Why CCSD is exact for two electrons and for separated pairs

1. Premises and conventions

Let H be a Hermitian Hamiltonian that conserves electron number and acts on the determinants built from a finite orthonormal set of spin orbitals. Full configuration interaction (FCI) is the diagonalisation of H among all determinants with the given electron number. Call a method exact for a state when its equations have a solution that reproduces that FCI eigenvector and its energy. Exactness in this sense refers to the chosen basis.

Choose one determinant Φ₀ as the reference. The letters i, j label its occupied spin orbitals and a, b the empty, or virtual, ones. For any spin orbital p, let p† create and p annihilate an electron in it. The excitation operators are

Xᵢᵃ = a†i,  Xᵢⱼᵃᵇ = a†b†ji.

Applied to Φ₀ they give the singles Φᵢᵃ and the doubles Φᵢⱼᵃᵇ. The rank of a determinant is its number of electrons in virtual orbitals. Because the occupied and virtual sets are disjoint, the factors of one X anticommute with those of another. Each X has an even number of factors, so all the X commute.

The cluster operator of coupled cluster with singles and doubles (CCSD) is T = T₁ + T₂, with

T₁ = Σ tᵢᵃ Xᵢᵃ,  T₂ = Σ tᵢⱼᵃᵇ Xᵢⱼᵃᵇ,

where the second sum runs over i < j and a < b. Since T raises the rank, which cannot exceed the electron number, exp(T) is a finite polynomial, with inverse exp(−T). With H̄ = exp(−T) H exp(T), the CCSD equations are

⟨Φ₀|H̄|Φ₀⟩ = E,  ⟨Φᵢᵃ|H̄|Φ₀⟩ = 0,  ⟨Φᵢⱼᵃᵇ|H̄|Φ₀⟩ = 0.  (1)

Configuration interaction with singles and doubles (CISD) diagonalises H in the span of Φ₀, the singles and the doubles. The methods CCD and CID are obtained from CCSD and CISD by dropping the singles and their equations.

2. The exponential for two electrons

Take two electrons, and let i and j now denote the two occupied spin orbitals.

Stop and predict: which terms of exp(T₁ + T₂)Φ₀ survive?

No determinant has rank above 2. Hence Φ₀, the singles and the doubles span the whole space, and CISD = FCI. For the same reason T₁T₂, T₂², T₁³ and all higher products vanish, leaving

exp(T)Φ₀ = [1 + T₁ + (T₂ + ½T₁²)]Φ₀.  (2)

To evaluate the square, write T₁ = Uᵢ + Uⱼ, where Uᵢ = Σ tᵢᵃ a†i is summed over a. An orbital cannot be emptied twice, so Uᵢ² = Uⱼ² = 0 and ½T₁² = UᵢUⱼ. Two anticommutations give

(a†i)(b†j) = −a†b†ij = a†b†ji = Xᵢⱼᵃᵇ.

This operator vanishes for a = b and changes sign when a and b are exchanged. Collecting the two orders of each pair,

½T₁² = Σ (tᵢᵃtⱼᵇ − tᵢᵇtⱼᵃ) Xᵢⱼᵃᵇ,  summed over a < b.  (3)

3. Every overlapping state is an exponential

Let Ψ be any two-electron state with ⟨Φ₀|Ψ⟩ ≠ 0. Scale it so that ⟨Φ₀|Ψ⟩ = 1, which is called intermediate normalisation. Then

Ψ = (1 + C₁ + C₂)Φ₀,

where C₁ and C₂ have the form of T₁ and T₂, with coefficients c in place of t.

Stop and predict: does matching Ψ to (2) require solving a nonlinear system?

It does not, because the matching proceeds rank by rank. Rank 1 fixes T₁, and rank 2 then fixes T₂:

T₁ = C₁,  T₂ = C₂ − ½C₁².  (4)

By (3), the components are

tᵢᵃ = cᵢᵃ,  tᵢⱼᵃᵇ = cᵢⱼᵃᵇ − cᵢᵃcⱼᵇ + cᵢᵇcⱼᵃ.

Every state that overlaps Φ₀ therefore has one and just one set of amplitudes. A state orthogonal to Φ₀ has none, because (2) gives ⟨Φ₀|exp(T)|Φ₀⟩ = 1 for all finite amplitudes.

4. The CCSD equations select the eigenstates

It remains to show that the amplitudes determined by (1) are those of an eigenstate.

Stop and predict: what do equations (1) say about the vector H̄Φ₀ as a whole?

For two electrons they specify its component along every determinant: E along Φ₀ and zero along the rest. Thus H̄Φ₀ = EΦ₀. Multiplication by exp(T) gives

H exp(T)Φ₀ = E exp(T)Φ₀.  (5)

Every CCSD solution is therefore an FCI eigenstate. Conversely, take an FCI eigenstate that overlaps Φ₀ and construct T from (4). It satisfies (5), and multiplication by exp(−T) followed by projection returns (1).

The CCSD solutions thus correspond one to one to the intermediately normalised eigenvectors of H. For these states, the ground state included if it overlaps Φ₀,

CCSD = CISD = FCI.

No Hartree–Fock condition entered the proof. A unitary change of orbitals leaves the FCI space and its eigenvalues unchanged, so the result holds in any orbitals for which the overlap is nonzero.

5. Dropping the singles

Assume that the two-electron ground state Ψ₀ is nondegenerate, with energy E₀, and overlaps Φ₀.

Stop and predict: under what condition does CCD still give E₀?

With T₁ = 0 we have exp(±T₂) = 1 ± T₂. Also ⟨Φ₀|T₂ = 0 and ⟨Φᵢⱼᵃᵇ|T₂ = tᵢⱼᵃᵇ⟨Φ₀|. Writing Ω = (1 + T₂)Φ₀, the CCD equations become

⟨Φ₀|H|Ω⟩ = E,  ⟨Φᵢⱼᵃᵇ|H|Ω⟩ = E tᵢⱼᵃᵇ.

These are the CID eigenvalue equations, so E = ⟨Ω|H|Ω⟩/⟨Ω|Ω⟩. By the variational principle E ≥ E₀, with equality if and only if Ω is proportional to Ψ₀. That requires Ψ₀ to contain no singles. Conversely, if it contains none, T₂ = C₂ solves the CCD equations with energy E₀.

Orbitals in which a state overlaps the reference and has all cᵢᵃ = 0 are called its Brueckner orbitals. Hence CCD is exact for the two-electron ground state if and only if the orbitals are its Brueckner orbitals.

Stop and predict: which choice of reference removes all the singles?

Choose the determinant of largest overlap with Ψ₀. It exists because the magnitude of the overlap is continuous on the compact set of unitary orbital transformations. The maximum is nonzero because the determinants span the space. Now replace orbital i by (cos ε)i + η(sin ε)a, with |η| = 1. The overlap is multiplied by

cos ε + η* cᵢᵃ sin ε.

If cᵢᵃ were nonzero, choosing η*cᵢᵃ = |cᵢᵃ| and a small positive ε would increase the overlap beyond its maximum. All cᵢᵃ therefore vanish, and Brueckner orbitals exist.

6. Separated pairs

Divide the spin orbitals into N mutually orthogonal sets, called fragments and labelled A, B and so on. Assume that H = Σ H_A, where H_A is built from the operators of fragment A and conserves its electron number. Let the reference have two electrons in each fragment. Assume also that each fragment has a nondegenerate two-electron ground state, of energy E_A, that overlaps its own reference.

Stop and predict: the full system has 2N electrons. Does its lowest state with two electrons on each fragment need cluster operators beyond T₂?

Write Φ₀ as the product of the pair creators P_A = i†j†, one for each fragment, acting on the vacuum. By sections 3 and 4, exp(T_A)P_A creates the ground state of A, with T_A made of singles and doubles. Operators of different fragments commute when they have an even number of fermion factors. The product of the fragment ground states is therefore

Ψ = Π [exp(T_A)P_A] |vacuum⟩ = exp(Σ T_A)Φ₀.  (6)

Each H_A acts on its own factor and returns E_A, so HΨ = (Σ E_A)Ψ. With T = Σ T_A this reads H̄Φ₀ = (Σ E_A)Φ₀. All equations (1) hold, including those for excitations between fragments, whose amplitudes are zero. Since T contains nothing beyond singles and doubles, CCSD is exact for this state, and its energy is the sum of the pair energies.

Stop and predict: can CISD represent the same product?

For two fragments the product is

Ψ = (1 + C₁(A) + C₂(A))(1 + C₁(B) + C₂(B))Φ₀.

It contains the rank-4 term C₂(A)C₂(B)Φ₀, which lies outside the CISD space. In (6) the higher powers of T generate this term. Among states with two electrons on each fragment, Ψ is the nondegenerate ground state, since exciting any fragment raises the sum of energies. If at least two fragments have C₂ ≠ 0, the variational principle therefore puts the CISD energy in this sector strictly above Σ E_A.

7. Numerical illustration: Li⁺ in two orbitals

Use atomic units, with energies in hartree (Eh). For two nonrelativistic electrons and a fixed point nucleus of charge Z,

H = h(1) + h(2) + 1/r₁₂,  h = −½∇² − Z/r.

As an assumed model basis take two orthonormal s orbitals,

φ = √(Z³/π) exp(−Zr),  χ = φ (3 − x)/√3,  x = 2Zr.

All numbers below belong to this model. Write each orbital as p = φ f_p(x), and note that φ² d³r becomes w dx with w = ½x² exp(−x). With primes denoting d/dx, integration by parts gives

h_pq = 2Z² ∫ w [(f_p′ − f_p/2)(f_q′ − f_q/2) − f_p f_q/x] dx.

All radial integrals run from 0 to ∞. Using ∫ xⁿ exp(−x) dx = n!, we find h_φφ = −Z²/2, h_φχ = 0 and h_χχ = Z²/6.

Let (pq|mn) be the Coulomb repulsion between the densities pq and mn. For s orbitals the angular average of 1/r₁₂ is 2Z/max(x,y), where y is the scaled radius of the second electron. Define

G(α,β) = ∫∫ x²y² exp(−αx − βy)/[4 max(x,y)] dx dy.

The region y > x contributes (α + 4β)/[2β²(α + β)⁴], and the other region gives the same with α and β exchanged. Their sum is

G = (α² + 3αβ + β²)/[2α²β²(α + β)³].

Each χ of the first electron inserts a factor (3 − x)/√3, which amounts to applying (3 + ∂/∂α)/√3 to G. For the second electron use β. Setting α = β = 1 and multiplying by 2Z gives

(φφ|φφ) = 5Z/8,  (φφ|φχ) = 5Z/(16√3),
(φφ|χχ) = Z/2,  (φχ|φχ) = Z/8,
(φχ|χχ) = Z/(4√3),  (χχ|χχ) = 7Z/16.

The three singlet states, labelled by rank, have the spatial parts |0⟩ = φφ, |1⟩ = (φχ + χφ)/√2 and |2⟩ = χχ. Their real symmetric Hamiltonian matrix has the elements

H₀₀ = 2h_φφ + (φφ|φφ) = −Z² + 5Z/8,
H₁₁ = h_φφ + h_χχ + (φφ|χχ) + (φχ|φχ) = −Z²/3 + 5Z/8,
H₂₂ = 2h_χχ + (χχ|χχ) = Z²/3 + 7Z/16,
H₀₁ = √2 [h_φχ + (φφ|φχ)] = 5√6 Z/48,
H₁₂ = √2 [h_φχ + (φχ|χχ)] = √6 Z/12,
H₀₂ = (φχ|φχ) = Z/8.

The remaining states form a triplet of energy H₁₁ − 2(φχ|φχ), which the spin-free H does not couple to the singlets.

For Li⁺, Z = 3. Diagonalisation gives a nondegenerate ground state, below the triplet, with E₀ = -7.228743 Eh. Its vector is |0⟩ + c₁|1⟩ + c₂|2⟩, with c₁ = -0.12280 and c₂ = -0.02598.

Stop and predict: what are the CCSD amplitudes?

Let K be the sum of the two spin-conserving excitations from φ to χ, so that K|0⟩ = √2|1⟩ and K|1⟩ = √2|2⟩. With T₁ = tK and T₂ = τK²/2,

exp(T)|0⟩ = |0⟩ + √2 t|1⟩ + d|2⟩,  d = τ + t².

Equation (4) predicts t = c₁/√2 and τ = c₂ − c₁²/2 = -0.03352. To check this without the eigenvector, write out the CCSD equations in the form (5):

E = H₀₀ + √2 H₀₁t + H₀₂d,
H₀₁ + √2 H₁₁t + H₁₂d = √2 tE,
H₀₂ + √2 H₁₂t + H₂₂d = dE.

Inserting the first into the second gives

d = [√2 t(H₀₀ + √2 H₀₁t − H₁₁) − H₀₁]/(H₁₂ − √2 H₀₂t).

The third is then an equation in t alone. Its root between −1/2 and 0 is t = -0.08683, which gives τ = -0.03352 and E = -7.228743 Eh, in agreement with FCI.

Stop and predict: does CCD reach this energy?

Since c₁ ≠ 0, it cannot in these orbitals. By section 5 its lower energy is the lower eigenvalue in the span of |0⟩ and |2⟩,

E(CCD) = ½(H₀₀ + H₂₂) − √[¼(H₂₂ − H₀₀)² + H₀₂²].  (7)

This is -7.137282 Eh, which lies 0.0915 Eh above E₀.

Now rotate the orbitals to φ cos θ + χ sin θ and −φ sin θ + χ cos θ. The ground state φφ + t(φχ + χφ) + dχχ acquires the mixed coefficient t cos 2θ + ½(d − 1) sin 2θ. It vanishes when

tan 2θ = 2t/(1 − d),

so a Brueckner rotation is θ = -0.08384 rad. In the old singlet basis the new reference has components (cos²θ, √2 sin θ cos θ, sin²θ), and the new double has (sin²θ, −√2 sin θ cos θ, cos²θ). Between these vectors the elements that replace H₀₀, H₂₂ and H₀₂ are -7.216069, 4.386221 and 0.383674 Eh. Equation (7) now gives -7.228743 Eh, equal to E₀.

Finally, take N copies of this model ion with no interaction between them, in the original orbitals φ and χ.

Stop and predict: what happens to the CISD energy per ion as N grows?

The Hamiltonian conserves each fragment's electron number and spin, and it is symmetric under permutations of the fragments. Within CISD the block containing the reference therefore has four normalised symmetric states: all ions in |0⟩, one ion in |1⟩, one ion in |2⟩, and two ions in |1⟩. With Δ₁ = H₁₁ − H₀₀ and Δ₂ = H₂₂ − H₀₀, the rows of H − NH₀₀ in this order are

[ 0,  √N H₀₁,  √N H₀₂,  0 ]
[ √N H₀₁,  Δ₁,  H₁₂,  √(2N − 2) H₀₁ ]
[ √N H₀₂,  H₁₂,  Δ₂,  0 ]
[ 0,  √(2N − 2) H₀₁,  0,  2Δ₁ ].

The factor √N comes from N equal terms divided by the norm √N. The factor √(2N − 2) comes from N(N − 1) equal terms divided by the norms √N and √[N(N − 1)/2].

Let λ be the lowest eigenvalue, so that the CISD energy per ion is H₀₀ + λ/N. The first diagonal element is zero, so λ ≤ 0. Both Δ₁ and Δ₂ are positive, as are the couplings, so Gershgorin's circle theorem gives

|λ| ≤ √N (H₀₁ + H₀₂) + √(2N − 2) H₀₁ + H₁₂.

Hence λ/N tends to zero. The energies per ion, in Eh, are:

N = 1:  CISD -7.228743,  CCSD -7.228743
N = 2:  CISD -7.228562,  CCSD -7.228743
N = 10:  CISD -7.226648,  CCSD -7.228743
N = 100:  CISD -7.203453,  CCSD -7.228743
N = 1000:  CISD -7.160957,  CCSD -7.228743

As N grows without bound, the CISD energy per ion tends to the reference value H₀₀ = -7.125 Eh. By (6), CCSD retains the full lowering of 0.104 Eh per ion for every N.

The CISD energy per ion starts on the flat CCSD line at N = 1 and climbs towards the reference value H₀₀ as ions are added. Both energies are plotted against N on a logarithmic axis, for noninteracting model ions with Z = 3 in the orbitals φ and χ. CISD keeps 76% of the lowering at N = 100 and only 35% at N = 1000.

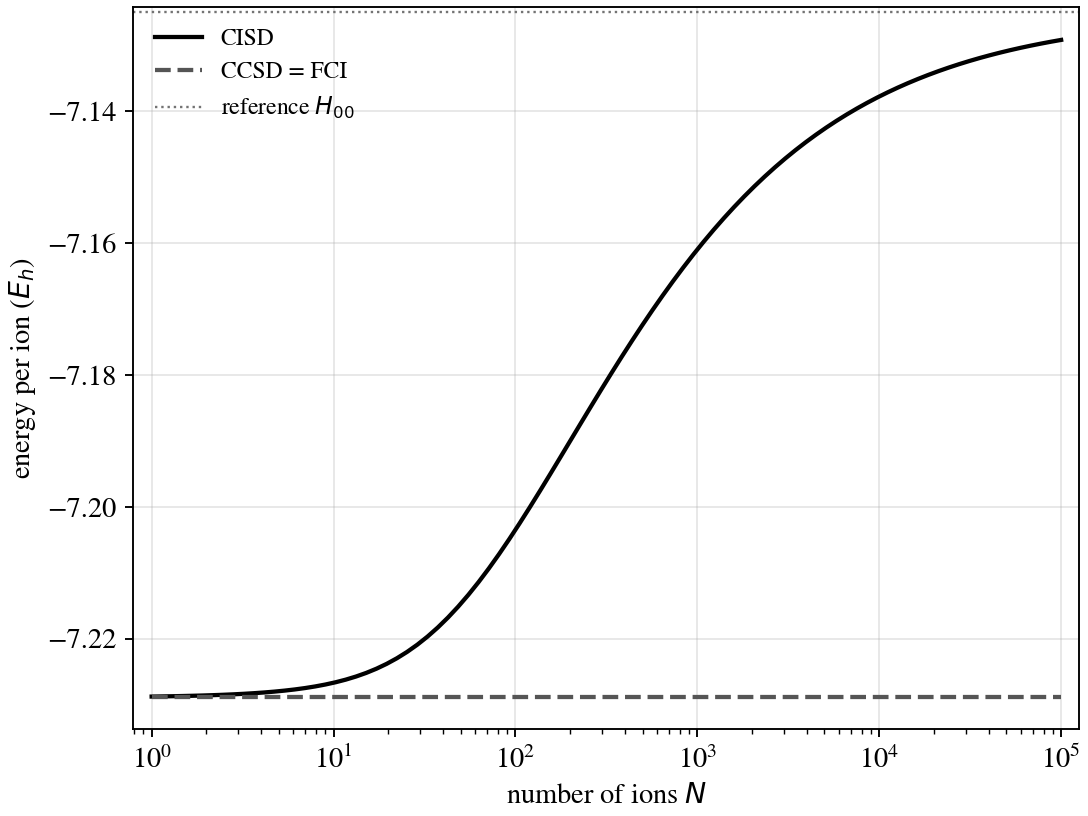

